# Hydrogen on a (100) surface: notes on the coverage of monohydride–dihydride row phases

**The result under comment.** A row phase on the (100) face of silicon or germanium contains $m$ dihydride units for each monohydride dimer. Its hydrogen coverage per surface atom, and the fraction of its hydrogen released when it decays completely to monohydride, are

$$\theta(m)=\frac{2+2m}{2+m},\qquad f(m)=\frac{m}{2+2m}.$$

The notes below derive both formulas, then extend them to a surface divided into domains.

## Note 1. On "surface atom" and "coverage"

A surface atom is an atom of the outermost semiconductor layer. Let this layer have $N$ atoms and carry $N_H$ hydrogen atoms. The coverage is

$$\theta=\frac{N_H}{N}.$$

With this convention, $\theta=1$ means one hydrogen atom per surface atom. It does not mean that every available bond is used up; Note 2 shows that saturation can occur at other values.

The derivation rests on four premises.

1. **Fixed layer.** The unreconstructed layer has one atom per $1\times1$ mesh. Reconstruction displaces atoms sideways but neither adds nor removes any.
2. **Four bonds.** Each surface atom forms four single bonds. Two go to the layer below. The other two are called free bonds here.
3. **Saturation.** Each free bond ends either at a hydrogen atom or at a neighbouring surface atom. An atom shares at most one bond with another surface atom, and such a pair is a dimer. No free bond is left empty, and hydrogen sits nowhere else.
4. **Rows.** Dimers form between neighbours along one surface direction, called the line direction. Along it, the ordered phase repeats one dimer followed by $m$ undimerised atoms. At right angles to it, the pattern repeats after one mesh, so that equal units stack into rows.

Premise 1 makes the denominator of $\theta$ the same before and after any change of reconstruction. Coverages of different phases can therefore be compared without rescaling.

## Note 2. On "monohydride" and "dihydride"

The names refer to hydrogen atoms per surface atom, whereas the formula counts structural units. The two must be kept apart.

An atom in a dimer spends one free bond on its partner. By premise 3, the other free bond holds one hydrogen atom. The atom is a monohydride, but the dimer has two such atoms, so the unit carries two hydrogen atoms.

An undimerised atom spends neither free bond on a neighbour. Both hold hydrogen. The atom is a dihydride, and this unit also carries two hydrogen atoms.

| Unit | Surface atoms | Hydrogen atoms |
|---|---|---|
| Monohydride dimer | 2 | 2 |
| Dihydride unit | 1 | 2 |

Both units carry the same amount of hydrogen. They differ in the number of surface atoms, and hence in the area they occupy. Replacing a dimer by a single dihydride unit would leave the hydrogen count unchanged but halve the number of surface atoms. On a fixed area, one dimer must instead be replaced by two dihydride units, which adds two hydrogen atoms.

## Note 3. On the numerator and the denominator

Take one repeat of the pattern along the line direction. It contains one dimer and $m$ dihydride units. Adding the columns of the table gives

$$N_{\text{cell}}=2+m,\qquad N_{H,\text{cell}}=2+2m.$$

Every cell is the same, so the ratio for the whole surface equals the ratio for one cell:

$$\theta(m)=\frac{2+2m}{2+m}.$$

The cell has $2+m$ surface atoms and, by premise 1, covers $2+m$ meshes. Since it is one mesh wide across the line direction, its periodicity is $(m+2)\times1$. Writing $n=m+2$ for the period gives

$$\theta=\frac{2(n-1)}{n}=2-\frac2n.$$

Thus the number in the name of the phase is the period $n$, not the number $m$ of dihydride units. A $3\times1$ phase has $m=1$, not $m=3$.

## Note 4. On checking the count through bonds

There is a second route to the coverage that does not classify hydrogen atoms by unit. Let the surface contain $D$ dimer bonds. The $N$ surface atoms have $2N$ free bonds between them. Each dimer bond uses two of these, one from each partner, and each hydrogen atom uses one. Saturation therefore requires

$$2N=N_H+2D,\qquad\text{so}\qquad \theta=2-\frac{2D}{N}.$$

In the row phase there is one dimer bond per $2+m$ surface atoms, so $D/N=1/(2+m)$ and

$$\theta=2-\frac{2}{2+m}=\frac{2(2+m)-2}{2+m}=\frac{2+2m}{2+m}.$$

This agrees with Note 3. The bond balance also shows that order does not enter the coverage. If the same numbers of dimers and dihydride units are shuffled along the lines, $D$ and $N$ stay fixed, and so does $\theta$.

For a disordered arrangement with $S$ dihydride units and $D$ dimers, define the mean ratio $\bar m=S/D$. Then $N=2D+S$ and $N_H=2D+2S$, and division by $D$ gives

$$\theta=\frac{2+2\bar m}{2+\bar m}.$$

The formula thus holds for a fractional $\bar m$, although an ordered cell with one dimer needs a whole number $m$.

## Note 5. On the values 1, 4/3 and 2

For $m=0$ the cell is a single dimer, the period is two meshes, and $\theta=2/2=1$. This is the $2\times1$ monohydride.

For $m=1$ the cell has three surface atoms and four hydrogen atoms, so $\theta=4/3$. This is the $3\times1$ phase.

For large $m$ the distance from two hydrogen atoms per surface atom is

$$2-\theta(m)=\frac{2}{2+m}\longrightarrow0 .$$

The limit describes a surface whose share of dimerised atoms tends to zero. With no dimers at all, every surface atom is a dihydride, every mesh is alike, and the periodicity is $1\times1$. The period $m+2$ grows without bound on the way to this limit, yet the limiting structure has period one. There is no contradiction: the long period is set by the distance between successive dimers, and it ceases to have a meaning once the dimers are absent.

The approach is monotonic, because

$$\frac{d\theta}{dm}=\frac{2}{(2+m)^2}>0 .$$

The next derivative is

$$\frac{d^2\theta}{dm^2}=-\frac{4}{(2+m)^3}<0 ,$$

so each further dihydride unit per dimer raises the coverage by less than the previous one. This curvature matters in Note 9.

The diminishing gain per added dihydride unit appears in the plot of $\theta$ against $m$ as shrinking steps between the points, which mark ordered phases with whole $m$. The curve between them holds for a fractional mean ratio $\bar m$. It rises steeply at first, then flattens below the limit $\theta=2$.

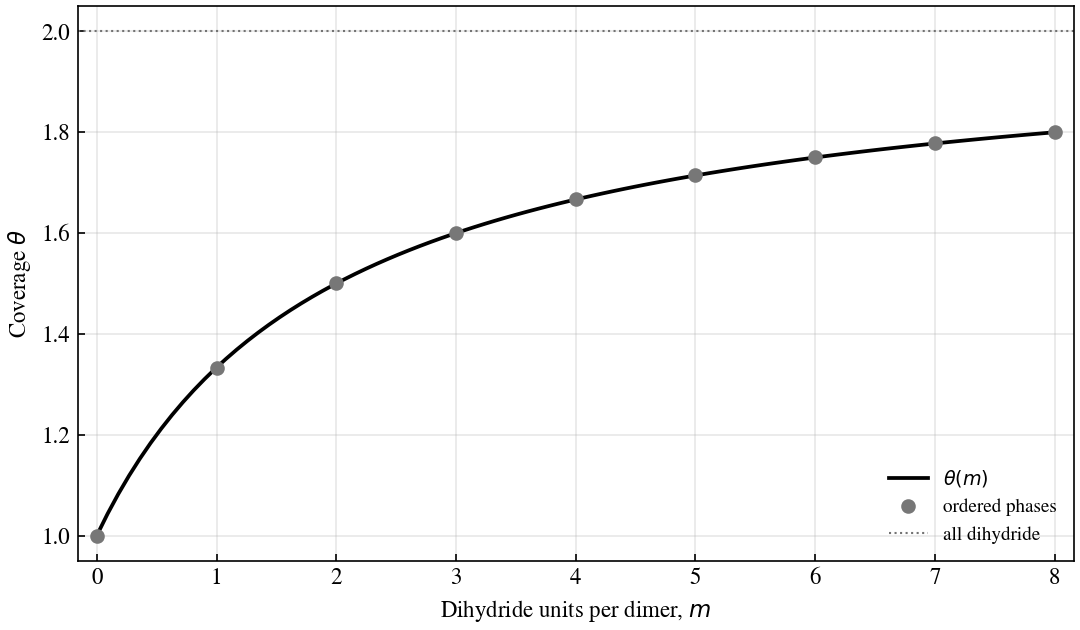

To recover the ratio from a coverage in the range $1\le\theta<2$, start from $2-\theta=2/(2+m)$. Inversion gives $2+m=2/(2-\theta)$, and therefore

$$m=\frac{2(\theta-1)}{2-\theta}.$$

## Note 6. On "complete decay to monohydride"

The initial state has $2+2m$ hydrogen atoms per cell. In the final state every surface atom is a monohydride and holds one hydrogen atom. The same $2+m$ surface atoms then hold $2+m$ hydrogen atoms. The difference is

$$(2+2m)-(2+m)=m .$$

Dividing by the initial hydrogen content gives the released fraction

$$f(m)=\frac{m}{2+2m}.$$

Each dihydride unit gives up one of its two hydrogen atoms and keeps the other. The net reaction, written for surface silicon atoms, is

$$2\,\mathrm{SiH_2}\longrightarrow \mathrm{HSi{-}SiH}+\mathrm{H_2}.$$

It conserves two silicon and four hydrogen atoms. The bond balance of Note 4 gives the same stoichiometry. With $N$ fixed,

$$\Delta N_H=-2\,\Delta D,$$

so each net new dimer bond accompanies the release of two hydrogen atoms, that is, one molecule. A cell releases $m$ hydrogen atoms, or $m/2$ molecules.

For the $3\times1$ phase this is half a molecule per cell. The half is an average: two cells together release one molecule.

## Note 7. On dihydride units that have no dihydride neighbour

In the $3\times1$ phase each dihydride unit lies between two dimers along the line direction. It has no dihydride partner next to it in that direction, so the net reaction cannot be read as a direct pairing of neighbours. The count nevertheless stands, since the dimers can be paired anew.

Consider four consecutive atoms of a line: a dihydride, the two atoms of a dimer, and another dihydride. Label them $a,b,c,d$. Their hydrogen numbers are

$$2,\;1,\;1,\;2,$$

with a dimer bond between $b$ and $c$. In the final arrangement, $a$ is paired with $b$, and $c$ with $d$. The hydrogen numbers are then

$$1,\;1,\;1,\;1.$$

One dimer bond has been removed and two have been formed, so $\Delta D=1$. The hydrogen number has fallen from six to four, and one molecule has left. This describes the initial and final states, not the path between them.

A closed line with an even number of atoms can be paired completely: pair the first atom with the second, the third with the fourth, and so on. If a closed line consists of $q$ cells, it has $q(m+2)$ atoms. This number is odd when both $q$ and $m$ are odd. One atom must then stay unpaired and remain a dihydride, even when all the others are paired. The release is $qm-1$ hydrogen atoms, and the released fraction becomes

$$\frac{qm-1}{q(2+2m)}=f(m)-\frac{1}{q(2+2m)}.$$

The correction tends to zero as $q$ grows. For lines with an even number of atoms it is absent. Complete decay in the result under comment means that all atoms are paired.

## Note 8. On three fractions that are easily confused

Let $x$ be the number of dihydride units per surface atom. In a row phase,

$$x=\frac{m}{2+m}.$$

Since a monohydride atom carries one hydrogen atom and a dihydride atom carries two,

$$\theta=(1-x)+2x=1+x .$$

The excess coverage $\theta-1$ is therefore the share of surface atoms that are dihydrides. The share of hydrogen atoms bound in dihydride units is a different quantity:

$$\frac{2x}{1+x}=\frac{2m}{2+2m}=\frac{m}{1+m}.$$

Half of that hydrogen leaves on decay to monohydride, which returns

$$f=\frac{x}{1+x}=\frac{\theta-1}{\theta}=\frac{m}{2+2m}.$$

For the $3\times1$ phase, the three shares are as follows.

| Quantity | Formula | Value at $m=1$ |
|---|---|---|
| Surface atoms that are dihydrides | $m/(2+m)$ | 1/3 |
| Hydrogen bound in dihydride units | $m/(1+m)$ | 1/2 |
| Hydrogen released on decay | $m/(2+2m)$ | 1/4 |

The first share has a further meaning. Suppose that the monohydride left by the first stage later releases all its hydrogen in a second stage. The second stage yields one hydrogen atom per surface atom, and the first yields $\theta-1$. The ratio of the first yield to the second is then $m/(2+m)$, whereas the ratio of the first yield to the total is $m/(2+2m)$.

The total released in the first stage does not require a rate law. Let the monohydride stay intact while dihydride units decay. From $\theta=1+x$ it follows that

$$-\int_0^{\infty}\frac{d\theta}{dt}\,dt=x(0)-x(\infty).$$

If the decay is complete, $x(\infty)=0$ and the yield is $x(0)$. As an example, take the model law $dx/dt=-kx^2$ with a constant $k>0$ and $x(0)=x_0$. Separation of variables gives $x(t)=x_0/(1+kx_0t)$. The yield up to time $\tau$ is

$$\int_0^\tau kx^2\,dt=x_0-\frac{x_0}{1+kx_0\tau},$$

which tends to $x_0$. The rate constant sets the time needed, not the final amount.

## Note 9. On surfaces with more than one phase

Let domains $i$ occupy area fractions $w_i$, with $\sum_i w_i=1$. Assume that they consist of whole cells and that their boundaries contribute no additional atoms or hydrogen. By premise 1, equal areas contain equal numbers of surface atoms, so $w_i$ is also the fraction of surface atoms in domain $i$. Coverages are therefore averaged by area:

$$\theta=\sum_i w_i\theta_i .$$

Released fractions are not. The hydrogen released per surface atom is $\sum_i w_i(\theta_i-1)$, and the hydrogen initially present is $\sum_i w_i\theta_i$. Hence

$$f=\frac{\sum_i w_i(\theta_i-1)}{\sum_i w_i\theta_i}
=\sum_i h_i f_i,\qquad h_i=\frac{w_i\theta_i}{\theta}.$$

The second form follows from $\theta_i-1=\theta_i f_i$. The weight $h_i$ is the share of the hydrogen held by domain $i$, not its share of the area.

Now let $3\times1$ domains occupy the fraction $w$ and $2\times1$ domains the rest. Their coverages are $4/3$ and $1$, so

$$\theta=(1-w)+\frac43w=1+\frac w3,$$

$$f=\frac{w/3}{1+w/3}=\frac{w}{3+w}.$$

The mean ratio of dihydride units to dimers needs a third weighting. Per surface atom there are $w/3$ dihydride units, and $(1-w)/2+w/3=(3-w)/6$ dimers. Thus

$$\bar m=\frac{w/3}{(3-w)/6}=\frac{2w}{3-w}.$$

For $0<w<1$ this is smaller than the area average $w$ of the values $m=0$ and $m=1$, because $2<3-w$. Inserting the area average of $m$ into $\theta(m)$ would give too high a coverage. This is the effect of the negative second derivative in Note 5.

## Note 10. A surface half 2×1 and half 3×1

Consider a model Si(100) surface with a $3\times1$ area fraction of 0.5; the remainder is $2\times1$. The counting can be done on six meshes of each phase. Six meshes of $2\times1$ hold three dimers and six hydrogen atoms. Six meshes of $3\times1$ hold two cells and eight hydrogen atoms. Together, 12 surface atoms carry 14 hydrogen atoms:

$$\theta=\frac{14}{12}=\frac76 .$$

In decimal form, the coverage is 1.167. The sample has five dimers and two dihydride units, so $\bar m=2/5$. Substitution into $\theta(\bar m)$ returns $7/6$.

After complete decay, the 12 surface atoms keep 12 hydrogen atoms. Two of the original 14 have left:

$$f=\frac{2}{14}=\frac17 .$$

This is 14.3 percent of the hydrogen. Averaging the released fractions by area would give $1/8$, or 12.5 percent. That average is too small, because the $3\times1$ half of the area holds $4/7$ of the hydrogen; the correct weighting is $(4/7)(1/4)=1/7$.

To turn the count into an amount of gas, take an assumed density of 7 × 10¹⁴ surface atoms per cm². The model surface then initially carries 8.17 × 10¹⁴ hydrogen atoms per cm² and releases 1.17 × 10¹⁴ of them per cm². An area of 1 cm² yields

$$N_{\mathrm{H_2}}=\frac12\,n_s A\,(\theta-1),$$

where $n_s$ is the density of surface atoms and $A$ is the area. The factor $1/2$ converts atoms to molecules. The result is 5.83 × 10¹³ molecules.

Let this hydrogen enter a closed vessel of 1000 cm³ that contained no hydrogen gas before. Let all of it remain in the gas phase and reach 300 K. With the ideal-gas law, its partial pressure is

$$p=\frac{N_{\mathrm{H_2}}k_BT}{V}.$$

The model gives $p$ = 2.42 × 10⁻⁴ Pa. The coverage $7/6$ and the released fraction $1/7$ follow from the structure alone; the number of molecules and the pressure also depend on the assumed density of surface atoms.